Dear colleague,

How far does the centroid of a Jahn--Teller band move under uniaxial stress, and does the zero-phonon line follow it? As a model for your experiment on the GR1 band of diamond, take a spinless tetrahedral centre. Its lower level is an orbital singlet $A_1$, and its upper level a triplet $T_2$ with states $|x\rangle,|y\rangle,|z\rangle$ along the cube axes. The last change below makes the lower level a doublet. The level scheme and parameters of the centre are assumed, so the predictions are the model's.

\textbf{The moments.} With dimensionless mode coordinates $q_k$ and momenta $p_k$, the two levels have the Hamiltonians
\begin{equation}
H_g=\frac{\hbar\omega}{2}\sum_k(p_k^2+q_k^2),\qquad H_e=H_g+E_0+V+W,\qquad V=\kappa\sum_k q_kU_k .
\end{equation}
The $U_k$ are real symmetric matrices, and $W$ is the bare electronic perturbation by stress or field. Both $W$ and the transition dipole are independent of the $q_k$ (the Condon approximation). Stress, field and temperature leave $E_0$, $\omega$, $\kappa$ and the dipole unchanged.

Light of unit polarisation vector $\mathbf u$ takes the oscillator state $|n\rangle$, of energy $E_n$ and Boltzmann weight $P_n$, to $|u,n\rangle$, where $|u\rangle=\sum_iu_i|i\rangle$. In terms of the eigenstates $|\nu\rangle$ of $H_e$, with energies $E'_\nu$, the normalised band shape is
\begin{equation}
f(E)=\sum_{n,\nu}P_n\,|\langle\nu|u,n\rangle|^2\,\delta(E-E'_\nu+E_n).
\end{equation}
The $|\nu\rangle$ are complete, and $(H_e-E_0-E_n)|u,n\rangle=(V+W)|u,n\rangle$. The first and second moments about $E_0$ are therefore the thermal averages of $V+W$ and $(V+W)^2$. Since $\langle q_k\rangle=0$ and $\langle q_kq_l\rangle=\frac12\delta_{kl}\coth(\hbar\omega/2k_BT)$, the centroid is
\begin{equation}\label{eq:first}
M_1=E_0+\langle u|W|u\rangle .
\end{equation}
It contains no $\kappa$: the centroid shift is unquenched.

For the variance, let $\sum_kU_k^2$ be $\xi$ times the unit matrix, and let $\eta$ be the maximum of $\sum_k\langle\psi|U_k|\psi\rangle^2$ over real normalised states $\psi$. Minimising the potential over the $q_k$ at $W=0$ gives the Jahn--Teller energy $E_{JT}=\eta\kappa^2/2\hbar\omega$. Eliminating $\kappa$,
\begin{equation}\label{eq:second}
M_2=c\,E_{JT}\hbar\omega\coth\frac{\hbar\omega}{2k_BT}+\langle u|W^2|u\rangle-\langle u|W|u\rangle^2,\qquad c=\frac{\xi}{\eta}.
\end{equation}
I call $\sqrt{M_2}$ the width.

\textbf{The zero-phonon line.} Couple the triplet to one pair of $e$ modes, with $U_1=\mathrm{diag}(\frac12,\frac12,-1)$ and $U_2=\frac{\sqrt3}{2}\,\mathrm{diag}(-1,1,0)$. Then $\xi=\eta=c=1$. Each state $|i\rangle$ has its own well, displaced by $\sqrt{2S}$ with $S=E_{JT}/\hbar\omega$, in directions $2\pi/3$ apart. The wells are a distance $\ell=\sqrt{6S}$ from each other, so their vibrational ground states overlap by
\begin{equation}
\gamma=e^{-\ell^2/4}=e^{-3S/2}.
\end{equation}
Within the lowest vibronic triplet, the diagonal elements of $W$ survive and the off-diagonal ones are multiplied by this Ham factor. That fixes the response of the zero-phonon line, the transition between the lowest vibronic levels, to first order in $W$. All line splittings below are taken to that order.

\textbf{The starting point: stress along $[001]$.} For a strain tensor $\epsilon_{ij}$, symmetry allows the linear couplings
\begin{equation}
W_{ii}=a\,\mathrm{tr}\,\epsilon+b\left(\epsilon_{ii}-\tfrac13\mathrm{tr}\,\epsilon\right),\qquad W_{ij}=d\,\epsilon_{ij}\quad(i\ne j).
\end{equation}
I assume $a=-3$ eV, $b=-1$ eV, $d=-2$ eV, $\hbar\omega=50$ meV and $E_{JT}=60$ meV, giving $\gamma=0.165$. For diamond I use the compiled room-temperature values $C_{11}=1079$ GPa, $C_{12}=124$ GPa and $C_{44}=578$ GPa (Ioffe Institute) at all temperatures.

Apply a compression $\sigma=1$ GPa, counted positive, at 20 K. For any stress direction $\mathrm{tr}\,\epsilon=-\sigma/(C_{11}+2C_{12})$, which raises the whole spectrum by 2.26 meV. Let $\Delta$ be the centroid for light polarised along the stress minus that for light polarised across it, and $\Delta_0$ the same difference for the zero-phonon line. Along $[001]$ there is no shear, $W$ is diagonal, and
\begin{equation}
\Delta=\Delta_0=b(\epsilon_{zz}-\epsilon_{xx})=-\frac{b\,\sigma}{C_{11}-C_{12}}=1.05\ \mathrm{meV}.
\end{equation}
Both polarisations are eigenvectors of $W$, so the stress adds nothing to $M_2$. The width is 54.8 meV.

\textbf{1. Turn the stress to $[111]$.} The anisotropic part of $W$ becomes off-diagonal. The centroid should feel it in full and the line should lag behind. Compression makes the shear negative, so with $d<0$ the symmetric combination of the three states rises, and both splittings should be positive.

Each shear component is $-\sigma/6C_{44}$, so each off-diagonal element is $w=-d\sigma/6C_{44}$. The off-diagonal part of $W$ has the eigenvalue $2w$ along $[111]$ and $-w$ across it. Hence
\begin{equation}\label{eq:trig}
\Delta=3w=-\frac{d\,\sigma}{2C_{44}}=1.73\ \mathrm{meV},\qquad \Delta_0=\gamma\Delta=0.286\ \mathrm{meV}.
\end{equation}
The width is unchanged. The ratio $\Delta_0/\Delta$ gives you $\gamma$, and thus $S$, without knowledge of $d$. Each further change is made separately, starting from this $[111]$ case.

\textbf{2. Double the Jahn--Teller energy at fixed $\omega$.} The wells move apart, so the line splitting should shrink. The fluctuations of $V$ grow while its mean stays zero, so the band should broaden about a fixed centroid.

Indeed $\gamma$ becomes $\gamma^2$, and $\Delta_0$ falls to 0.0473 meV. The width grows by $\sqrt2$ to 77.5 meV, while $\Delta$ stays at 1.73 meV.

The Jahn--Teller energy is varied continuously in the figure, which shows the splittings at fixed $\hbar\omega=50$ meV and $\sigma=1$ GPa. Under $[111]$ stress the line follows the centroid only at $E_{JT}=0$: $\Delta$ stays constant, while $\Delta_0$ falls by a factor $e$ for every $2\hbar\omega/3=33.3$ meV. Under $[001]$ stress both splittings remain at 1.05 meV, whatever the strength of the coupling to the $e$ modes.

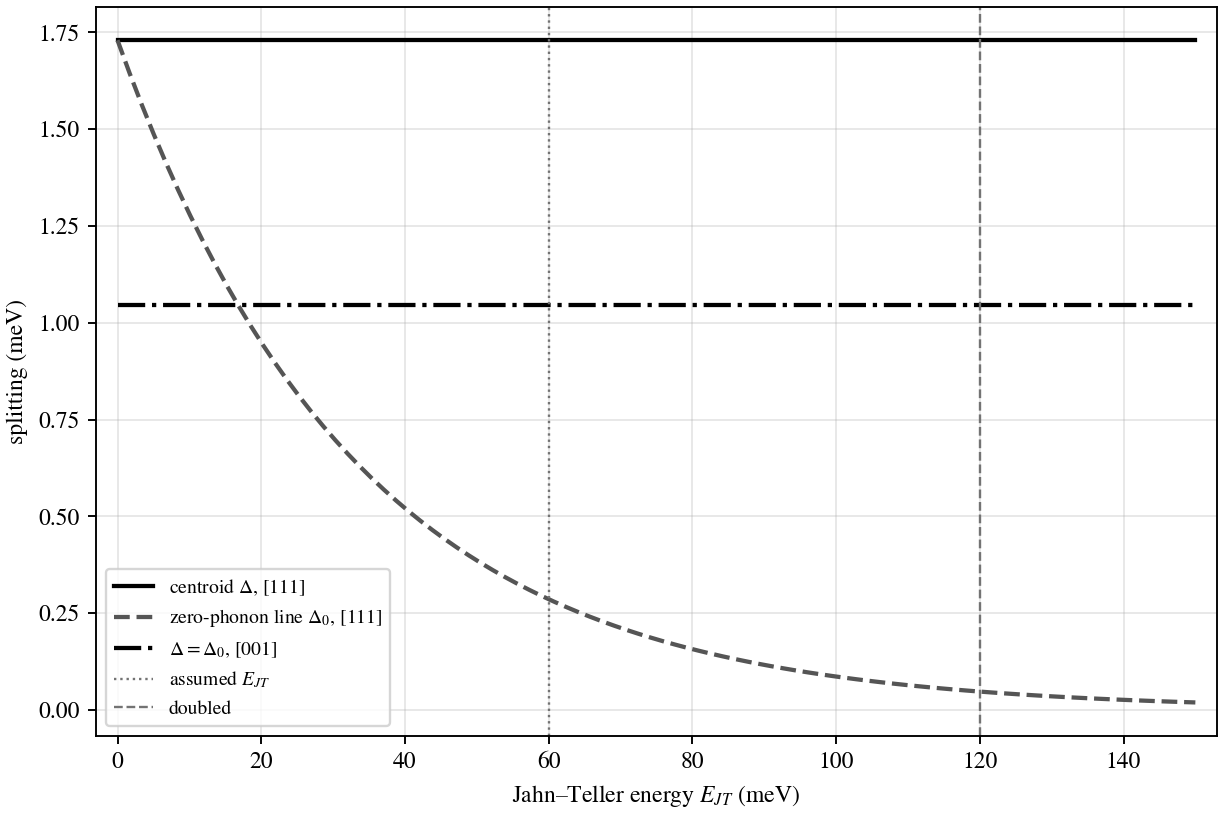

\textbf{3. Warm the crystal to 300 K.} Thermal motion increases $\langle q_k^2\rangle$ and leaves $\langle q_k\rangle$ at zero. Expect a broader band with the same centroids.

The hyperbolic cotangent in Eq.~\eqref{eq:second} rises to 1.34. The width becomes 63.4 meV, an increase of 16 per cent, and Eq.~\eqref{eq:first} leaves $\Delta$ unchanged.

\textbf{4. Replace the $e$ modes by $t_2$ modes, at equal $E_{JT}$ and $\omega$.} The matrices are now $|y\rangle\langle z|+|z\rangle\langle y|$ and its two cyclic partners. They share no eigenvector, so every state fluctuates in at least one of them, which makes $\eta<\xi$. The band should broaden.

Here $\xi=2$ and $\sum_k\langle\psi|U_k|\psi\rangle^2=2(1-\sum_i\psi_i^4)$. Its maximum, at $\psi_i^2=1/3$, is $\eta=4/3$. Thus $c=3/2$ and the width is 67.1 meV. Again $\Delta$ is unchanged.

\textbf{5. Replace the stress by a magnetic field along $z$.} Now $W=g_L\mu_BBL_z$, with $L_z=i(|y\rangle\langle x|-|x\rangle\langle y|)$. This is off-diagonal, so the line should again split less than the centroid.

The circular polarisations $|u_\pm\rangle=(|x\rangle\pm i|y\rangle)/\sqrt2$ have $L_z=\pm1$, and their centroids shift by $\pm g_L\mu_BB$. At 10 T, with an assumed $g_L=0.5$, the difference $M_1^+-M_1^-$ is 0.579 meV. The line splits by 0.0957 meV.

Now give both levels a spin $\frac12$, adding $g_s\mu_BBs_z$ to $H_g$ and $\lambda\,\mathbf L\cdot\mathbf s$ to $W$. For positive $g_s$ and $\lambda$, the thermally favoured spin opposes the orbital term. Including spin in the thermal average gives
\begin{equation}
M_1^\pm=E_0\pm\left(g_L\mu_BB+\lambda\langle s_z\rangle\right),\qquad \langle s_z\rangle=-\tfrac12\tanh\frac{g_s\mu_BB}{2k_BT}.
\end{equation}
With assumed values $g_s=2$ and $\lambda=5$ meV, the difference reverses sign, to $-1.04$ meV. At zero field, the identity $(\mathbf L\cdot\mathbf s)^2=\frac12(1-\mathbf L\cdot\mathbf s)$ shows that the spin adds $\lambda^2/2$ to $M_2$.

\textbf{6. Make the lower level an orbital doublet $E$.} Its Hamiltonian $H_g'$ may include its own linear coupling to the $e$ modes, and its hydrostatic shift is absorbed in $a$. The product $E\times E$ contains no $T_2$, so $[111]$ stress leaves its thermal density operator $\rho$ unchanged. Symmetry fixes the dipole operator, up to a factor, as $D=\sum_iu_i|i\rangle\langle\theta_i|$. The $\theta_i$ are unit vectors in the doublet plane, $2\pi/3$ apart, with $\theta_z$ transforming as $2z^2-x^2-y^2$. Their mutual overlaps are $-\frac12$ and multiply the interference terms through which shear acts. The splitting should therefore reverse and halve.

Completeness now gives the centroid as $\mathrm{Tr}[\rho D^\dagger(H_eD-DH_g')]/\mathrm{Tr}(\rho D^\dagger D)$. By tetrahedral symmetry its unstressed value is independent of polarisation, and $\rho$, traced over the vibrations, is half the unit matrix. For real $\mathbf u$ the stress therefore shifts the centroid by
\begin{equation}
\delta M_1=\frac{\mathrm{tr}(D^\dagger WD)}{\mathrm{tr}(D^\dagger D)}=\sum_iu_i^2W_{ii}-\frac12\sum_{i\ne j}u_iu_jW_{ij},
\end{equation}
with traces over the doublet. The shear contributes $-w$ along $[111]$ and $w/2$ across it, so
\begin{equation}
\Delta=-\frac{3w}{2}=\frac{d\,\sigma}{4C_{44}}=-0.865\ \mathrm{meV}.
\end{equation}
This splitting contains no Ham factor from either level. If you read it with the singlet formula, Eq.~\eqref{eq:trig}, you would obtain $d$ with the wrong sign and half its size.

With best regards